Dear colleague,

When diffusion has removed all traction from its grain boundaries, an adherent film still carries stress. In the shear-lag model set out below, a film that starts at the uniform tension s₀, with boundaries a distance d apart, ends at the mean stress

⟨σ⟩∞ = s₀ [1 − (2p/d) tanh(d/(2p))],

where p is the length over which the substrate transfers load into the film. I shall derive this value and prove that boundary diffusion, exchanging atoms with a flat free surface, cannot take the mean stress below it. I shall then extend the bound to unequal spacings and evaluate it for a silver film on polyimide.

1. Premises

(i) Geometry. The film has thickness h and lies in the xy plane. Its boundaries are identical planes normal to x, a distance d apart, which cut the whole thickness and extend without limit along y. Tension is positive. I write σ for the normal stress along x, averaged over the thickness, σ∥ for the corresponding stress along y, and ⟨ ⟩ for an average over x.

(ii) Initial state. At time t = 0 the film has the uniform stress σ = σ∥ = s₀ > 0, and the interface carries no shear. The displacement u(x) along x is measured from this state. The temperature and the misfit that produced s₀ stay constant afterwards.

(iii) Film. The grains are linearly elastic and isotropic in the film plane, and they do not flow plastically. Strains are small. The film is a membrane: it does not bend, it has no stress normal to its plane, and u does not depend on depth. The strain along y keeps its initial value.

(iv) Adhesion. The substrate acts as an elastic shear foundation on a fixed base. Where the film is displaced by u, the substrate exerts on it a force −gu per unit area, with a constant stiffness g > 0. The interface does not slide or detach, and the foundation does not creep.

(v) Transport. Atoms move along the boundaries, to and from the free surface, and none pass into the interface. The surface is a flat reservoir at μ₀, the chemical potential of an atom in the unstressed crystal. At a point of a boundary with normal traction σₙ, the chemical potential is given by Herring's relation, taken to first order in stress,

μ = μ₀ − Ωσₙ,

where Ω is the atomic volume. The atoms that enter a boundary form a layer of thickness δ ≪ d, across which the traction is continuous. In keeping with small strains, h and d are treated as constants.

2. The transfer length

Let a and b be the in-plane compliances of the film. A uniaxial stress in the plane gives, per unit stress, the strain a along itself and the strain b in the perpendicular in-plane direction. Elastic stability requires a > |b|. For the changes from the initial state, Hooke's law and premise (iii) give

u′ = a(σ − s₀) + b(σ∥ − s₀),
0 = b(σ − s₀) + a(σ∥ − s₀),

where a prime denotes d/dx. The second line fixes the stress parallel to the boundaries:

σ∥ − s₀ = ν(σ − s₀),  ν = −b/a.  (1)

Putting this into the first line gives

σ = s₀ + Mu′,  M = a/(a² − b²),  (2)

so that M, which is positive, is the plane-strain modulus of the film.

Now take a slice of film between x and x + dx, of unit length along y. Its two faces contribute the net force hσ′ dx, and the substrate contributes −gu dx. Equilibrium requires

hσ′ = gu.  (3)

Differentiate (3) once and eliminate u′ with (2). The result is

p²σ″ = σ − s₀,  p = √(Mh/g).  (4)

The solutions for σ − s₀ are combinations of exp(x/p) and exp(−x/p). A disturbance of the stress therefore decays over the distance p, and this defines the transfer length.

3. One grain with a given boundary traction

Place the origin at the centre of a grain, so that its boundaries lie at x = ±d/2, and put

ζ = d/(2p).

All boundaries are alike, so at a given time they carry the same depth-averaged traction, which I call s. The general solution of (4) is s₀ plus a multiple of cosh(x/p) plus a multiple of sinh(x/p). The two conditions σ(±d/2) = s remove the odd term and fix the even one:

σ(x) = s₀ − (s₀ − s) cosh(x/p)/cosh ζ.  (5)

The displacement follows from (3), with h/g = p²/M:

u(x) = −(p/M)(s₀ − s) sinh(x/p)/cosh ζ.  (6)

For s < s₀ both ends of the grain move towards its centre. The gap between the right end of one grain and the left end of the next is the space filled by the inserted atoms. By periodicity its width is

δ = u(−d/2) − u(d/2) = (2p/M)(s₀ − s) tanh ζ.

Solved for the traction, this reads

s = s₀ − Kδ,  K = M/(2p tanh ζ).  (7)

The constant K is the drop in boundary traction per unit thickness of inserted material.

To average (5), note that the integral of cosh(x/p) from −d/2 to d/2 is 2p sinh ζ. Dividing by d gives

⟨σ⟩ = s₀ − (s₀ − s)(tanh ζ)/ζ.

With the abbreviation

F(ζ) = 1 − (tanh ζ)/ζ,  (8)

the mean stress becomes

⟨σ⟩ = F s₀ + (1 − F) s.  (9)

Since 0 < tanh ζ < ζ for ζ > 0, F lies strictly between 0 and 1. The mean stress is thus a weighted average of the initial stress and the present boundary traction. Averaging (2) directly gives a second form,

⟨σ⟩ = s₀ − Mδ/d,  (10)

which agrees with (9) because M/(Kd) = (tanh ζ)/ζ = 1 − F.

Complete removal of the traction means s = 0. By (7) it takes the inserted thickness

δ∞ = s₀/K = (2p s₀/M) tanh ζ,  (11)

and by (9) it leaves the mean stress

⟨σ⟩∞ = F s₀ = s₀ [1 − (2p/d) tanh(d/(2p))].  (12)

4. Why the mean stress cannot fall below this value

Equation (10) would allow a lower mean stress if δ exceeded δ∞, so the bound needs an argument from thermodynamics. Count the energy of one grain and of the foundation beneath it, per unit length along y and relative to the initial state. The stress σ∥ does no work, because the strain along y is fixed. The energy is then

U = ∫ [h(s₀u′ + ½Mu′²) + ½gu²] dx,

with the integral taken from −d/2 to d/2.

The term linear in u′ integrates to −hs₀δ. Integrate the term in u′² by parts. It gives the difference of ½hMuu′ between the two ends, less the integral of ½hMuu″. Equations (2) and (3) give hMu″ = gu, so that integral cancels the energy of the foundation. At x = ±d/2 we have u = ∓δ/2 and Mu′ = s − s₀ = −Kδ, so the end terms add up to ½hKδ². Hence

U = −hs₀δ + ½hKδ² = ½h(s² − s₀²)/K,  (13)

where the second form uses (7).

Moving an atom from the reservoir at μ₀ into unstressed crystal costs no free energy, so U is the whole change in free energy. Its derivative is dU/dδ = −hs. An increment dδ takes h dδ/Ω atoms per unit length along y, so the change per atom is −Ωs, in agreement with the depth average of Herring's relation.

The temperature is constant and the fixed base does no work. By the second law, U cannot increase with time, and by (13) neither can s². The traction starts at s₀ and varies continuously, because δ changes by a finite flux of atoms. To become negative it would have to pass through zero, after which s² would have to grow again. This is forbidden, so 0 ≤ s ≤ s₀ at all times. Equation (9) then gives

F s₀ ≤ ⟨σ⟩ ≤ s₀.  (14)

This is the floor. Its proof uses no rate law, so under premises (i) to (v) it holds whatever the boundary diffusivity and however long you wait. To bring the mean stress to zero, (9) would require the compressive traction s = −F s₀/(1 − F), and by (13) that state lies above the free-energy minimum at s = 0.

For a film that starts in compression, s₀, s, u and δ all change sign, and atoms leave the boundaries. The energy (13) is unchanged, and the bound holds in the form F ≤ ⟨σ⟩/s₀ ≤ 1.

5. Diffusion reaches the floor

It remains to show that the film approaches the lower limit in (14). Let z be the depth below the free surface, with 0 ≤ z ≤ h. Take the boundary to have a diffusion width w and a constant diffusivity D, and take the flux to be linear in the gradient of chemical potential. The number of atoms moving downwards per unit time and unit length along y is then

J = −[wD/(ΩkT)] ∂μ/∂z = [wD/(kT)] ∂σₙ/∂z,

where k is Boltzmann's constant and T the absolute temperature. Atoms that accumulate at a given depth thicken the inserted layer, so

dδ/dt = −Ω ∂J/∂z = −[ΩwD/(kT)] ∂²σₙ/∂z².

By premise (iii) the grain faces move without tilting. The left side is therefore independent of z, and σₙ is a quadratic in z whose depth average is s. At the surface μ = μ₀, so σₙ = 0 at z = 0. At the interface J = 0, so ∂σₙ/∂z = 0 at z = h. The quadratic that meets these conditions is

σₙ(z) = [kT/(ΩwD)] (dδ/dt)(hz − z²/2).

The average of hz − z²/2 over the thickness is h²/3. Setting the average of σₙ equal to s gives the rate law

dδ/dt = Ls,  L = 3ΩwD/(kTh²).  (15)

With (7) this becomes ds/dt = −KLs. The traction decays as s = s₀ exp(−t/tᵣ), and (9) gives

⟨σ⟩ = s₀ [F + (1 − F) exp(−t/tᵣ)],  (16)

tᵣ = 1/(KL) = 2p kTh² tanh ζ/(3MΩwD).

The mean stress thus falls monotonically towards (12). The diffusivity sets the time tᵣ and does not enter the end value.

The same steps show what the premise about the reservoir contributes. If the surface were held at μ₀ + Δμ, the condition at z = 0 would be σₙ = −Δμ/Ω, and (15) would become dδ/dt = L(s + Δμ/Ω). The traction would end at −Δμ/Ω and the mean stress at F s₀ − (1 − F)Δμ/Ω. The floor (12) belongs to the case Δμ = 0.

6. Properties of the relaxed state

With s = 0, the profile (5) vanishes at the boundaries and has its maximum at the centre of the grain:

σ(0) = s₀ (1 − 1/cosh ζ).  (17)

This stress is held by shear in the interface. By (6), the magnitude of the shear traction gu grows from zero at the centre to its largest value at the boundaries,

τ = gδ∞/2 = (h/p) s₀ tanh ζ.  (18)

By (1), the mean stress parallel to the boundaries ends at

⟨σ∥⟩∞ = s₀ [1 − ν(1 − F)].  (19)

You should therefore compare (12) with the stress component normal to the boundaries, and (19) with the component along them.

The dependence on spacing follows from the derivative of (8),

dF/dζ = (sinh 2ζ − 2ζ)/(2ζ² cosh²ζ),

which is positive because sinh 2ζ > 2ζ. For d ≪ p, the expansion tanh ζ = ζ − ζ³/3 + … gives the leading term

⟨σ⟩∞ ≈ s₀ d²/(12p²) = s₀ g d²/(12Mh).

For d ≫ p, tanh ζ tends to 1 and

⟨σ⟩∞ ≈ s₀ (1 − 2p/d),

so that each boundary removes as much stress as if it unloaded a strip of width p on either side. Between these limits F rises steadily from 0 to 1. At fixed s₀, the floor is lowered by closer boundaries, a thicker film or a softer foundation. Because F is monotonic, a measured ratio ⟨σ⟩∞/s₀ between 0 and 1 determines a single value of d/p within the model.

7. Unequal spacings

Now relax the requirement in premise (i) that spacings and boundaries be identical. Take a periodically repeated row of N grains, with widths dᵢ and total length ℓ. Grain i lies between boundaries i and i + 1, and boundary N + 1 is boundary 1 again. Boundary i has traction sᵢ and inserted thickness δᵢ, and it obeys (15) with its own constant Lᵢ > 0.

Put qᵢ = s₀ − sᵢ and measure x from the left end of grain i. The solution of (4) with the required end values is

σ = s₀ − [qᵢ sinh((dᵢ − x)/p) + qᵢ₊₁ sinh(x/p)]/sinh(dᵢ/p).

By (3), the inward displacements of the two ends are

u(0) = (p/M)[qᵢ coth(dᵢ/p) − qᵢ₊₁ csch(dᵢ/p)],
−u(dᵢ) = (p/M)[qᵢ₊₁ coth(dᵢ/p) − qᵢ csch(dᵢ/p)].

Each δᵢ is the sum of the two inward displacements that meet at boundary i. For the rest of this section, let δ and s denote the columns of the δᵢ and sᵢ, let e be a column of ones, and let ᵀ denote the transpose. Then

δ = W(s₀e − s),

where the matrix W is assembled from one symmetric two-by-two block per grain. Each block has diagonal entries (p/M) coth(dᵢ/p) and off-diagonal entries −(p/M) csch(dᵢ/p). For positive arguments coth exceeds csch, so each block is positive definite, and so is W.

Integrating (2) over all the grains gives ⟨σ⟩ = s₀ − (M/ℓ)eᵀδ. The identity coth y − csch y = tanh(y/2) gives eᵀWe = (2p/M) Σ tanh(dᵢ/(2p)). Together they yield

⟨σ⟩ = s₀ [1 − (2p/ℓ) Σ tanh(dᵢ/(2p))] + (M/ℓ) eᵀWs.  (20)

The first term is the mean stress when every boundary is free of traction. To find the sign of the second, write the rate laws as W ds/dt = −Λs, where Λ is the diagonal matrix of the Lᵢ. Both matrices are symmetric and positive definite. The problem Λv = λWv therefore has N positive eigenvalues λⱼ, and its eigenvectors vⱼ can be chosen as a basis that is orthonormal with respect to W.

Expand e = Σ cⱼvⱼ, with cⱼ = vⱼᵀWe. The initial condition is s = s₀e, so the solution is s = s₀ Σ cⱼvⱼ exp(−λⱼt), and

eᵀWs = s₀ Σ cⱼ² exp(−λⱼt).

This sum is positive and decreases to zero. The mean stress again falls monotonically, and its floor is the first term of (20).

Finally, tanh is concave for positive arguments. By Jensen's inequality, the average of tanh(dᵢ/(2p)) over the grains is at most tanh(ℓ/(2Np)). Unequal spacings thus leave at least as much stress as equal ones with the same mean. If you insert the mean spacing d = ℓ/N in (12), you have a lower bound on the mean stress of the row at all times.

8. Silver on polyimide

Take a silver film of thickness h = 100 nm with boundaries d = 2000 nm apart. I assume that every grain has a (111) plane parallel to the film, with any rotation about the normal. For the elastic constants I use the compiled room-temperature values for bulk silver listed by Blaschke: C₁₁ = 123.99 GPa, C₁₂ = 93.67 GPa and C₄₄ = 46.12 GPa. The cubic compliances are

S₁₁ = (C₁₁ + C₁₂)/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)],
S₁₂ = −C₁₂/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)],
S₄₄ = 1/C₄₄,

and I abbreviate A = S₁₁ − S₁₂ − S₄₄/2. Let n and m be perpendicular unit vectors in the film plane, with components along the cube axes. For a uniaxial stress along n, Hooke's law for a cubic crystal gives

a = S₁₁ − 2(n₁²n₂² + n₂²n₃² + n₃²n₁²)A,
b = S₁₂ + (n₁²m₁² + n₂²m₂² + n₃²m₃²)A.

In the (111) plane n₁ + n₂ + n₃ = 0. Squaring this gives n₁n₂ + n₂n₃ + n₃n₁ = −1/2, and squaring again shows that the bracket in a equals 1/4. It follows that Σ nᵢ⁴ = 1/2. The vectors n, m and the film normal form an orthonormal triad, so mᵢ² = 2/3 − nᵢ², and the bracket in b equals 2/3 − 1/2 = 1/6. Neither bracket depends on the direction of n, so the grains are isotropic in the plane, as premise (iii) requires. The values are

a = S₁₁ − A/2 = 0.0120 GPa⁻¹,
b = S₁₂ + A/6 = −0.00623 GPa⁻¹,

and (1) and (2) give ν = 0.520 and M = 114 GPa.

I model the polyimide as a layer of assumed thickness H = 100 nm and assumed shear modulus G = 1 GPa, bonded to a rigid carrier and deforming in simple shear. A displacement u of its top face produces the shear strain u/H, so g = G/H = 10 MPa/nm. The results that follow rest on these assumptions and are those of the model.

Let the stress arise from cooling to room temperature by ΔT = 50 K, with no relaxation during the cooling and with the material constants held fixed over that interval. For silver I use the compiled room-temperature linear expansion coefficient of 18.9 ppm/K (Kaye and Laby Online, NPL). For the carrier I assume 3 ppm/K. With Δα the silver coefficient less that of the carrier, the film has the elastic strain Δα ΔT in both in-plane directions, so

s₀ = Δα ΔT/(a + b) = 138 MPa.

Equations (4) and (8) give

p = 1070 nm,  ζ = 0.935,  F = 0.216.

By (7) the boundary stiffness is K = 72.9 MPa/nm. By (11) each boundary is free of traction once it has taken up a layer δ∞ = 1.89 nm thick, which is 0.095 percent of the spacing. The stress at the centre of a grain is then 44.2 MPa by (17), and the interface carries a shear of 9.47 MPa next to each boundary by (18). The mean stress along the boundaries is 81.8 MPa by (19).

The mean stress across the boundaries, from (12), is

⟨σ⟩∞ = 29.9 MPa.

If the grains instead alternate in width between 1000 nm and 3000 nm, which keeps the same mean spacing, (20) gives the higher floor of 40.5 MPa. In either arrangement, boundary diffusion alone leaves this model film with at least 21.6 percent of its initial stress across the boundaries.

The mean spacing d is varied in the figure, at fixed s₀ = 138 MPa and p = 1070 nm, to show the floor for equal grains and for grains that alternate in width between d/2 and 3d/2. Both floors rise from nearly zero for d ≪ p towards s₀ for d ≫ p, and the alternating row never lies below the uniform one. The vertical line marks the example, d = 2000 nm, where the floors are 29.9 MPa and 40.5 MPa.

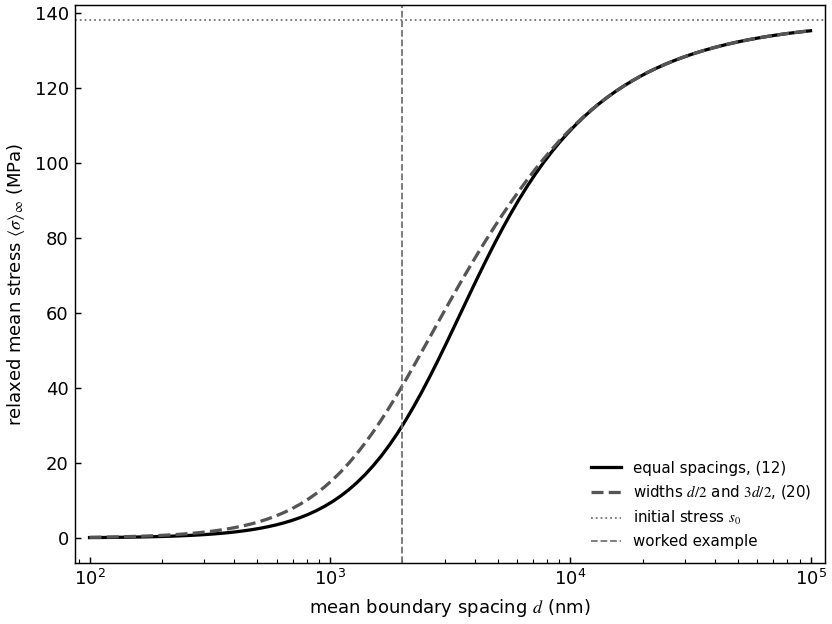

